TE field above a smooth grating in translation coordinates: the Chandezon equation and its exponents

PROBLEM

A homogeneous, isotropic, source-free, non-magnetic medium fills the region z > a(x) above a grating. The field is TE: E = F(x,z) ŷ, with no dependence on y. Use u = z − a(x) as a coordinate in place of z.

(a) Obtain the wave equation for F.
(b) Transform it to the coordinates (x,u).
(c) Separate the variable u.
(d) Find all exponents in u and their eigenfunctions.
(e) Choose the outgoing solutions and treat a vanishing exponent.
(f) Write the eigenproblem in Fourier form.
(g) Evaluate the exponents for a rounded silicon relief at a vacuum wavelength of 405 nm and confirm them from the Fourier matrix.

PREMISES AND CONVENTIONS

Fields carry the time factor exp(−iωt), with ω > 0. The medium above the surface has a real permittivity ε > 0, and k = ω√(μ₀ε) > 0.

The profile a(x) is real, has period d and is twice continuously differentiable. A prime denotes d/dx. The grating wavenumber is K = 2π/d.

F is twice continuously differentiable above the surface and quasi-periodic: F(x+d,z) = exp(iα₀d) F(x,z), with α₀ real. For every integer m define

α_m = α₀ + mK,   β_m = √(k² − α_m²),

where the root is non-negative if k² ≥ α_m² and positive imaginary otherwise. The numbers ±β_m are the Rayleigh values of the vertical wavenumber. An "exponent" ρ means a factor exp(iρu).

SOLUTION

(a) Wave equation

Maxwell's curl equations are

curl E = iωμ₀H,   curl H = −iωεE.

Taking the curl of the first and inserting the second gives curl curl E = k²E. The divergence of E is ∂F/∂y = 0, so curl curl E = −∇²E. The y component is therefore

F_xx + F_zz + k²F = 0.   (1)

(b) Translation coordinates

Define the same field as a function of the new coordinates:

Φ(x,u) = F(x, a(x) + u).

The surface z = a(x) becomes the line u = 0, and the region above it becomes u > 0. The chain rule gives

Φ_u = F_z,
Φ_x = F_x + a′F_z.

Solving for the old derivatives,

F_z = Φ_u,   F_x = Φ_x − a′Φ_u.

Thus ∂/∂z at fixed x becomes ∂_u, and ∂/∂x at fixed z becomes the operator ∂_x − a′∂_u. Each second derivative in (1) requires its operator twice:

F_zz = Φ_uu,
F_xx = (∂_x − a′∂_u)(Φ_x − a′Φ_u)
     = Φ_xx − ∂_x(a′Φ_u) − a′∂_xΦ_u + a′²Φ_uu.

The last term has this form because a′ does not depend on u. The order of ∂_x and a′ in the second term must be kept, since a′ depends on x. Inserting both results in (1) gives the Chandezon equation

(1 + a′²)Φ_uu − (a′∂_x + ∂_x a′)Φ_u + Φ_xx + k²Φ = 0.   (2)

Here ∂_x a′ acts as a product of operators: (∂_x a′)Φ_u = ∂_x(a′Φ_u). Written out, (2) reads

(1 + a′²)Φ_uu − 2a′Φ_xu − a″Φ_u + Φ_xx + k²Φ = 0.

The change of coordinates is invertible, with z = u + a(x). Equations (1) and (2) are therefore equivalent for u > 0. The coefficients of (2) depend on x through a′ and a″, but not on u.

(c) Separation of u

Since the coefficients do not depend on u, a factor exp(iρu) can be taken through the whole equation. Set

Φ(x,u) = exp(iρu) φ(x),

where ρ may be complex and φ is not identically zero. Then Φ_u = iρΦ and Φ_uu = −ρ²Φ. Equation (2) becomes

φ″ − iρ[a′φ′ + (a′φ)′] + [k² − ρ²(1 + a′²)]φ = 0.   (3)

The lateral condition follows from the periodicity of a:

Φ(x+d,u) = F(x+d, a(x)+u) = exp(iα₀d) Φ(x,u).

Hence φ(x+d) = exp(iα₀d) φ(x). Equation (3) with this condition is a quadratic eigenproblem for ρ.

(d) All exponents

Expand the square of the operator d/dx − iρa′:

(d/dx − iρa′)²φ = φ″ − iρ[a′φ′ + (a′φ)′] − ρ²a′²φ.

Comparison with (3) gives

(d/dx − iρa′)²φ + (k² − ρ²)φ = 0.   (4)

Now substitute φ(x) = exp[iρa(x)] ψ(x). The product rule yields

(d/dx − iρa′)[exp(iρa)ψ] = exp(iρa)ψ′.

Applying the operator a second time gives exp(iρa)ψ″. The exponential factor has no zeros, so it can be divided out of (4):

ψ″ + (k² − ρ²)ψ = 0.   (5)

The profile has disappeared from the equation. It has not entered the lateral condition either: exp(iρa) has period d, so ψ(x+d) = exp(iα₀d)ψ(x).

To find every admissible ρ, take the Fourier coefficients

c_m = (1/d) ∫₀^d ψ(x) exp(−iα_m x) dx.

The functions ψ exp(−iα_m x) and ψ′ exp(−iα_m x) have period d. The boundary terms therefore cancel when the corresponding integral of ψ″ is integrated by parts twice, and that integral gives −α_m²c_m. Equation (5) becomes

(k² − α_m² − ρ²)c_m = 0 for every integer m.   (6)

If all c_m vanished, the uniqueness theorem for Fourier coefficients of continuous periodic functions would give ψ = 0, contrary to the assumption on φ. At least one c_m is thus non-zero, and (6) requires

ρ² = k² − α_m²,   hence   ρ = +β_m or ρ = −β_m.   (7)

Conversely, for each m and each sign, ψ = exp(iα_m x) satisfies (5) and the lateral condition. Its eigenfunction in the translation coordinates is

φ_m^±(x) = exp[iα_m x ± iβ_m a(x)].   (8)

The full separated solution is

Φ_m^±(x,u) = exp[iα_m x ± iβ_m(u + a(x))] = exp(iα_m x ± iβ_m z).

Equations (7) and (8) prove that the exponents of (2) are the Rayleigh values ±β_m, whatever the profile within the premises. The profile changes the eigenfunctions, not the exponents.

If two different orders m and n satisfy α_m = −α_n, they share the same β. Both functions (8) of a given sign then belong to the same exponent.

(e) Outgoing choice and zero exponent

For the direction of power flow, use the time-averaged Poynting vector S = ½Re(E × H*). The first curl equation gives H_x = iF_z/(ωμ₀), so

S_z = −½Re(F H_x*) = ½Re[iF F_z*/(ωμ₀)].

For F = exp(iα_m x + iβ_m z) with β_m > 0 this equals β_m/(2ωμ₀), which is positive. The plus sign therefore transports power upward. If β_m = iκ_m with κ_m > 0, the plus sign gives exp(−κ_m u), which decreases with height at fixed x. The outgoing or decaying solutions are thus those with +β_m.

If β_m = 0, the two signs in (8) give the same function. A second solution of (1) is F = z exp(iα_m x), because F_zz = 0 and α_m² = k². In the new coordinates it is

Φ = [u + a(x)] exp(iα_m x).

It has the same exponent zero, multiplied by a polynomial of first degree in u, and introduces no new exponent.

The result concerns each separated solution. It makes no assertion about the convergence of an infinite sum of outgoing solutions down to u = 0.

(f) Fourier form

Write

φ = Σ_n φ_n exp(iα_n x),
a′ = Σ_q A_q exp(iqKx),
a′² = Σ_q B_q exp(iqKx).

The coefficient of a′φ′ in order m is Σ_n iα_n A_{m−n}φ_n. That of (a′φ)′ is iα_m Σ_n A_{m−n}φ_n. After multiplication by −iρ, their sum in (3) is

ρ Σ_n (α_m + α_n)A_{m−n}φ_n.

Since k² − α_m² = β_m², equation (3) becomes

β_m²φ_m + ρ Σ_n (α_m + α_n)A_{m−n}φ_n − ρ² Σ_n (δ_mn + B_{m−n})φ_n = 0.   (9)

For a matrix eigenproblem linear in ρ, define

D_mn = β_m²δ_mn,   C_mn = (α_m + α_n)A_{m−n},   S_mn = δ_mn + B_{m−n},   χ = ρφ.

Then (9) is equivalent to

ρφ = χ,   ρχ = S⁻¹(Dφ + Cχ).

The inverse exists because S represents multiplication by 1 + a′², which is at least 1.

A Hermitian test of the exponents follows by keeping ρ real and fixed while treating k² as the eigenvalue. Moving the k² term of (9) to one side gives

k²φ_m = Σ_n M_mn(ρ)φ_n,
M_mn(ρ) = α_m²δ_mn − ρ(α_m + α_n)A_{m−n} + ρ²(δ_mn + B_{m−n}).   (10)

Because a′ is real, A_{−q} = A_q* and B_{−q} = B_q*, so M is Hermitian. By (6), its eigenvalues are ρ² + α_m² for all integers m. An exponent ρ = β_m is confirmed when the eigenvalue belonging to order m equals the actual k².

For the sinusoidal profile a(x) = g sin(Kx), the derivative is a′ = gK cos(Kx). Its non-zero coefficients, and those of its square, are

A_1 = A_{−1} = gK/2,
B_0 = g²K²/2,   B_2 = B_{−2} = g²K²/4.

The Jacobi–Anger expansion

exp(iw sin t) = Σ_n J_n(w) exp(int)

turns the eigenfunction φ_0^+ into

φ_0^+(x) = Σ_n J_n(β₀g) exp(iα_n x).   (11)

The Fourier coefficients of this eigenfunction are therefore φ_n = J_n(β₀g).

(g) Numerical illustration: rounded silicon relief

Model the rounded surface by a(x) = g sin(Kx), with vacuum above it. The given period is d = 500 nm, and the given peak-to-valley depth is 2g = 100 nm. Light of vacuum wavelength λ = 405 nm arrives at θ = 20° from the z axis, with α₀ = k sin θ. No optical constant of silicon is needed for the exponents, because (2) contains the wavenumber of the upper medium alone.

The wavenumber is

k = 2π/λ = 0.01551 nm⁻¹.

The lateral wavenumbers follow from

α_m/k = sin θ + mλ/d.

The four orders nearest to grazing or inside the propagating range are:

m = −2:  α_m/k = −1.278,  β_m = i × 0.01235 nm⁻¹
m = −1:  α_m/k = −0.4680,  β_m = 0.01371 nm⁻¹
m = 0:   α_m/k = 0.3420,  β_m = 0.01458 nm⁻¹
m = 1:   α_m/k = 1.152,  β_m = i × 0.008874 nm⁻¹

The exponents in u are plus and minus the listed β_m. Orders 0 and −1 propagate. Since α_m increases with m, all orders m ≥ 1 and m ≤ −2 are evanescent. At fixed x, the amplitude of order 1 falls by a factor e over a height

1/κ_1 = 113 nm.

Now test the exponents with the matrix (10), truncated to orders −10 to 10. At ρ = β₀, the lowest eigenvalue belongs to m = 0, because |α₀| is the smallest lateral wavenumber; it must equal k². At ρ = β_{−1}, the second eigenvalue belongs to m = −1 and must equal k². Diagonalisation gives the following ratios of eigenvalue to k²:

depth 100 nm, ρ = β₀, lowest eigenvalue: 1.00000000
depth 200 nm, ρ = β₀, lowest eigenvalue: 1.00000000
depth 200 nm, ρ = β_{−1}, second eigenvalue: 1.00000000

The second depth is a further given value for the same model. Doubling the depth changes the matrix but leaves the exponent β₀ in place, as (7) requires.

The eigenfunction does change. By (11), harmonic 0 carries the fraction J₀²(β₀g) of the mean square of φ_0^+. This fraction is 0.760 at the first depth and 0.286 at the second. The remaining fraction lies in the other harmonics, although each of these fields is the single plane wave exp(iα₀x + iβ₀z) in the original coordinates.

Harmonic 0 outweighs the pair ±1 at the first depth, whereas the pair outweighs harmonic 0 at the second. The plot shows the fractions J₀²(β₀g), 2J₁²(β₀g) and 2J₂²(β₀g) against the depth 2g, with λ = 405 nm and θ = 20° held fixed. The exponent β₀ is the same at every depth shown.

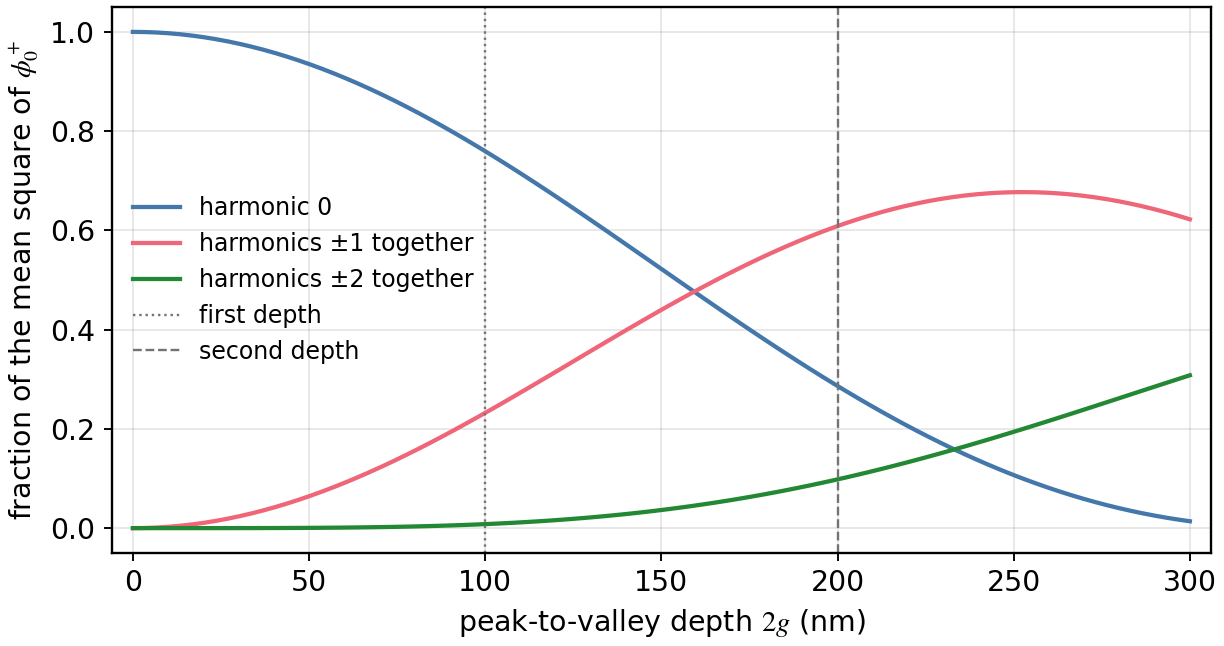

Final result: a TE field above the relief obeys

(1 + a′²)Φ_uu − (a′∂_x + ∂_x a′)Φ_u + Φ_xx + k²Φ = 0,

and its exponents in the convention exp(iρu) are ρ = ±√(k² − α_m²), for every integer m.